# Feshbach projection: optical potential, shift and width of an adatom level

A localised level coupled to one open channel can become a resonance. This page derives its shift, width and S-matrix twice, then evaluates them for an Anderson–Newns model of a Na valence level on Al(100).

## Conventions and result

Let $P$ and $Q$ be Hermitian projectors with $P+Q=1$ and $PQ=0$. Write $H_{PQ}=PHQ$, and likewise for the other blocks. $P$ contains the scattering states; $Q$ contains localised states. Three premises hold throughout:

- $H$ is Hermitian and describes one electron with a fixed spin label.
- At the energy $E$ one channel is open. Its coordinate is $x$, its outgoing wave is $e^{ikx}$, and $dE/dk>0$.
- The eigenstates $\psi_E^{(+)}$ of $H_{PP}$ span $P$ and are energy-normalised, $\langle\psi_{E'}^{(+)}|\psi_E^{(+)}\rangle=\delta(E-E')$.

The S-matrix is read from the wave $e^{-ikx}-S\,e^{ikx}$, so a hard wall at $x=0$ has $S=1$. The S-matrix of $H_{PP}$ alone is $S_{\rm bg}$.

For $E$ outside the spectrum of $H_{QQ}$, the $P$ component of a solution obeys $(E-H_{\rm eff})P\Psi=0$ with

$$H_{\rm eff}(E)=H_{PP}+H_{PQ}(E-H_{QQ})^{-1}H_{QP}.$$

The second term is the optical potential. Now let $Q=|\varphi\rangle\langle\varphi|$ with $H_{QQ}\varphi=\varepsilon\varphi$; any other localised states are counted in $P$. With $V(E)=\langle\psi_E^{(+)}|H|\varphi\rangle$,

$$\Delta(E)-\tfrac{i}{2}\Gamma(E)=\langle\varphi|H_{QP}G_P^{(+)}(E)H_{PQ}|\varphi\rangle,\qquad \Gamma(E)=2\pi|V(E)|^2,$$

$$S(E)=S_{\rm bg}(E)\,\frac{E-\varepsilon-\Delta-i\Gamma/2}{E-\varepsilon-\Delta+i\Gamma/2}.$$

Here $G_P^{(+)}(E)=\lim_{\eta\to0^+}(E+i\eta-H_{PP})^{-1}$.

## Route A: elimination and outgoing resolvent

**Optical potential.** Apply $P$ and $Q$ to $(E-H)\Psi=0$:

$$(E-H_{PP})P\Psi=H_{PQ}Q\Psi,\qquad (E-H_{QQ})Q\Psi=H_{QP}P\Psi.$$

Solve the second equation for $Q\Psi$ and insert it in the first. This gives $(E-H_{\rm eff})P\Psi=0$.

**Amplitude on the level.** For one state, write $Q\Psi=a\varphi$. The solution of the first equation with incoming part $\psi_E^{(+)}$ is

$$P\Psi=\psi_E^{(+)}+a\,G_P^{(+)}(E)H_{PQ}\varphi.$$

Project the second equation on $\varphi$ and use $\langle\varphi|H|\psi_E^{(+)}\rangle=V^*(E)$:

$$(E-\varepsilon)a=V^*(E)+a\,\Sigma(E),\qquad \Sigma(E)=\langle\varphi|H_{QP}G_P^{(+)}(E)H_{PQ}|\varphi\rangle.$$

Hence $a=V^*(E)/[E-\varepsilon-\Sigma(E)]$. No division by $E-\varepsilon$ has occurred, so $E=\varepsilon$ is included.

**Shift and width.** Insert the complete set of $P$ and use the Sokhotski–Plemelj theorem:

$$\Sigma(E)=\lim_{\eta\to0^+}\int dE'\,\frac{|V(E')|^2}{E-E'+i\eta}
=\mathcal P\!\!\int dE'\,\frac{|V(E')|^2}{E-E'}-i\pi|V(E)|^2 .$$

The real part is $\Delta$. The imaginary part is $-\Gamma/2$, so $\Gamma=2\pi|V|^2$.

**S-matrix.** Treat $H_{PQ}+H_{QP}$ as the second interaction in the Gell-Mann–Goldberger two-potential formula:

$$S=S_{\rm bg}-2\pi i\,\langle\psi_E^{(-)}|H_{PQ}|\varphi\rangle\,a .$$

In one channel $|\psi_E^{(+)}\rangle=|\psi_E^{(-)}\rangle S_{\rm bg}$ with $|S_{\rm bg}|=1$. Therefore $\langle\psi_E^{(-)}|=S_{\rm bg}\langle\psi_E^{(+)}|$, and the matrix element equals $S_{\rm bg}V(E)$. It follows that

$$S=S_{\rm bg}\left[1-\frac{i\Gamma}{E-\varepsilon-\Delta+i\Gamma/2}\right]
=S_{\rm bg}\,\frac{E-\varepsilon-\Delta-i\Gamma/2}{E-\varepsilon-\Delta+i\Gamma/2}.$$

## Route B: block factorisation and standing waves

**Optical potential.** Let $E$ be real and outside the spectrum of $H_{QQ}$. Define $K=(E-H_{QQ})^{-1}H_{QP}$ and $U=1-K$. Since $K$ maps $P$ into $Q$, $K^2=0$ and $U^{-1}=1+K$. Multiplying out the blocks verifies

$$E-H=U^\dagger\begin{pmatrix}E-H_{\rm eff}&0\\0&E-H_{QQ}\end{pmatrix}U .$$

In the $PP$ block, $K^\dagger(E-H_{QQ})K=H_{PQ}(E-H_{QQ})^{-1}H_{QP}$ cancels the optical potential and leaves $E-H_{PP}$. The $QP$ block is $-(E-H_{QQ})K=-H_{QP}$.

Because $U^\dagger$ is invertible, $(E-H)\Psi=0$ is equivalent to two separate equations: $(E-H_{\rm eff})P\Psi=0$ and $Q\Psi=KP\Psi$.

**Expansion in band states.** For one localised state, expand

$$\Psi=a\varphi+\int dE'\,b(E')\,\psi_{E'}^{(+)} .$$

The component equations are

$$(E-E')\,b(E')=V(E')\,a,\qquad (E-\varepsilon)\,a=\int dE'\,V^*(E')\,b(E').$$

Let $V(E)\neq0$. Since $(E-E')\delta(E-E')=0$, the first equation leaves a free number $z$:

$$b(E')=a\left[\mathcal P\frac{1}{E-E'}+z\,\delta(E-E')\right]V(E').$$

The second equation fixes it. With $\Delta$ denoting the principal-value integral of $|V(E')|^2/(E-E')$,

$$E-\varepsilon=\Delta(E)+z|V(E)|^2 .$$

**Waves far from the level.** Outside a finite region, let $\psi_E^{(+)}=N(E)\,[e^{-ikx}-S_{\rm bg}e^{ikx}]$. For a function $F$ that is integrable and differentiable at $E$,

$$\mathcal P\!\!\int dE'\,\frac{F(E')\,e^{\pm ik(E')x}}{E-E'}\;\to\;\mp i\pi F(E)\,e^{\pm ikx}\qquad(x\to\infty).$$

To see this, put $q=k(E')-k(E)$. The singular part of the integrand is $-F(E)e^{\pm ikx}e^{\pm iqx}/q$, and $\mathcal P\int dq\,e^{\pm iqx}/q=\pm i\pi$. The remainder is integrable and vanishes by the Riemann–Lebesgue lemma. Thus

$$\Psi\to aNV\left[(z+i\pi)e^{-ikx}-(z-i\pi)S_{\rm bg}e^{ikx}\right].$$

**S-matrix, shift and width.** The ratio of the two amplitudes is $S=S_{\rm bg}(z-i\pi)/(z+i\pi)$. Multiply numerator and denominator by $|V|^2$ and insert $z|V|^2=E-\varepsilon-\Delta$:

$$S=S_{\rm bg}\,\frac{E-\varepsilon-\Delta-i\pi|V|^2}{E-\varepsilon-\Delta+i\pi|V|^2}.$$

This is the stated form with $\Gamma=2\pi|V|^2$.

The resolvent expression follows from the same waves. The function $G_P^{(+)}H_{PQ}\varphi$ solves $(E-H_{PP})\chi=H_{PQ}\varphi$ without an incoming wave. Its expansion coefficient is therefore $b/a$ with $z=-i\pi$. Its overlap with $H_{PQ}\varphi$ is $\Delta-i\pi|V|^2=\Delta-i\Gamma/2$.

## The model level on Al(100)

**Band.** Represent the metal by a semi-infinite chain, sites $n=1,2,\dots$, with hopping $-t$ and half-width $W=2t$. Energies are measured from the band centre, so $E=-W\cos k$. The level $\varphi$ is orthogonal to the chain and couples to site 1 with a real matrix element $v$.

Eliminate all sites beyond the first. They form the same chain again, so the end-site resolvent obeys $g=1/(E-t^2g)$. The root with negative imaginary part gives, for $|E|<W$,

$$g(E)=\frac{2}{W^2}\left[E-i\sqrt{W^2-E^2}\right].$$

The density of states at site 1, $-\mathrm{Im}\,g/\pi$, is a semi-ellipse. Since $\Delta-i\Gamma/2=v^2g$,

$$\Delta=\alpha E,\qquad \Gamma=2\alpha\sqrt{W^2-E^2},\qquad \alpha=\frac{2v^2}{W^2}.$$

The band states are $\sin(kn)/\sqrt{\pi t\sin k}$, hence $S_{\rm bg}=1$ and $2\pi|V|^2=2v^2\sin k/t$. This is the same $\Gamma$.

**Resonance energy and pole.** The real part of the denominator vanishes at $E_r=\varepsilon/(1-\alpha)$, where $S=-1$. Dividing numerator and denominator by $1-\alpha$ gives

$$S=\frac{E-E_r-i\Gamma_r/2}{E-E_r+i\Gamma_r/2},\qquad \Gamma_r(E)=\frac{\Gamma(E)}{1-\alpha}.$$

The pole of $S$, continued through the band into the lower half-plane, satisfies $(1-\alpha)E-\varepsilon=-i\alpha\sqrt{W^2-E^2}$. Squaring and keeping the root that solves the unsquared equation yields, for $\alpha<1/2$ and $\varepsilon^2<(1-2\alpha)W^2$,

$$E_p=\frac{(1-\alpha)\varepsilon-i\alpha\sqrt{(1-2\alpha)W^2-\varepsilon^2}}{1-2\alpha}.$$

**Numbers.** The compiled work function of Al(100) is 4.31 eV (Tran 2019). The model assumes a level 3.5 eV below the vacuum level, a half-width $W$ of 6 eV, a coupling $v$ of 1.5 eV, and a band centre at the Fermi level. The level then lies at $\varepsilon$ = 0.810 eV above the Fermi level.

| Quantity of the model | Value in eV |
|---|---|
| Resonance energy $E_r$ | 0.926 |
| Shift $\Delta(E_r)$ | 0.116 |
| Width $\Gamma(E_r)$ | 1.48 |
| Rescaled width $\Gamma_r(E_r)$ | 1.69 |
| Pole position $\mathrm{Re}\,E_p$ | 0.945 |
| Pole width $-2\,\mathrm{Im}\,E_p$ | 1.71 |

The width $\Gamma(E_r)$ differs from $\Gamma_r(E_r)$ because the shift depends on energy. The pole condition reads $E_p=E_r-i\Gamma_r(E_p)/2$, so the pole width is $\mathrm{Re}\,\Gamma_r(E_p)$: it differs from $\Gamma_r(E_r)$ because $\Gamma_r$ is taken at the complex energy $E_p$ instead of $E_r$.

The coupling $v$ is varied in the figure, which shows the three widths at fixed $W$ = 6 eV and $\varepsilon$ = 0.810 eV. They merge at weak coupling. As $v$ grows, $\Gamma(E_r)$ falls visibly below the other two first, and at the strongest couplings shown the pole width also rises clearly above $\Gamma_r(E_r)$.

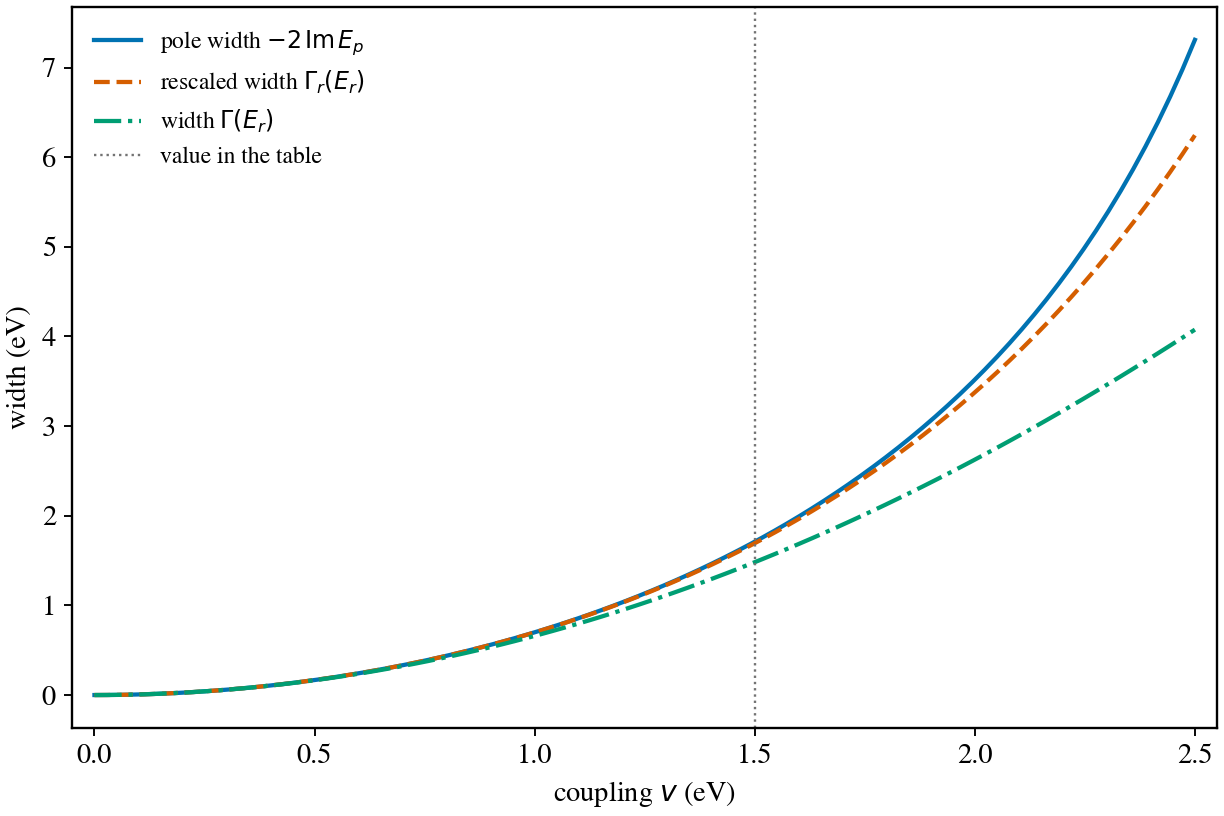

## What each route assumes

Both routes use the three premises at the top, and both need $E$ outside the spectrum of $H_{QQ}$ for the optical potential. Once the amplitude $a$ is kept as an unknown, the one-level S-matrix needs no such exclusion.

| | Route A | Route B |
|---|---|---|
| Boundary condition | Outgoing waves, through $E+i\eta$ | Incoming and outgoing amplitudes, read off at large $x$ |
| Regularity | $\lvert V\rvert^2$ integrable and Hölder continuous at $E$ | $\lvert V\rvert^2$ as in route A; $NV$ and $NVS_{\rm bg}$ integrable and differentiable at $E$ |
| Scattering input | Two-potential formula, with $H_{PQ}+H_{QP}$ leaving the free asymptotic motion unchanged | Explicit plane waves outside a finite region |
| Coupling | $E-\varepsilon-\Sigma(E)\neq0$ | $V(E)\neq0$ |

The chain meets these conditions at every energy inside the band when $v\neq0$: there $V(E)\neq0$, so $\Gamma>0$ and the denominator cannot vanish.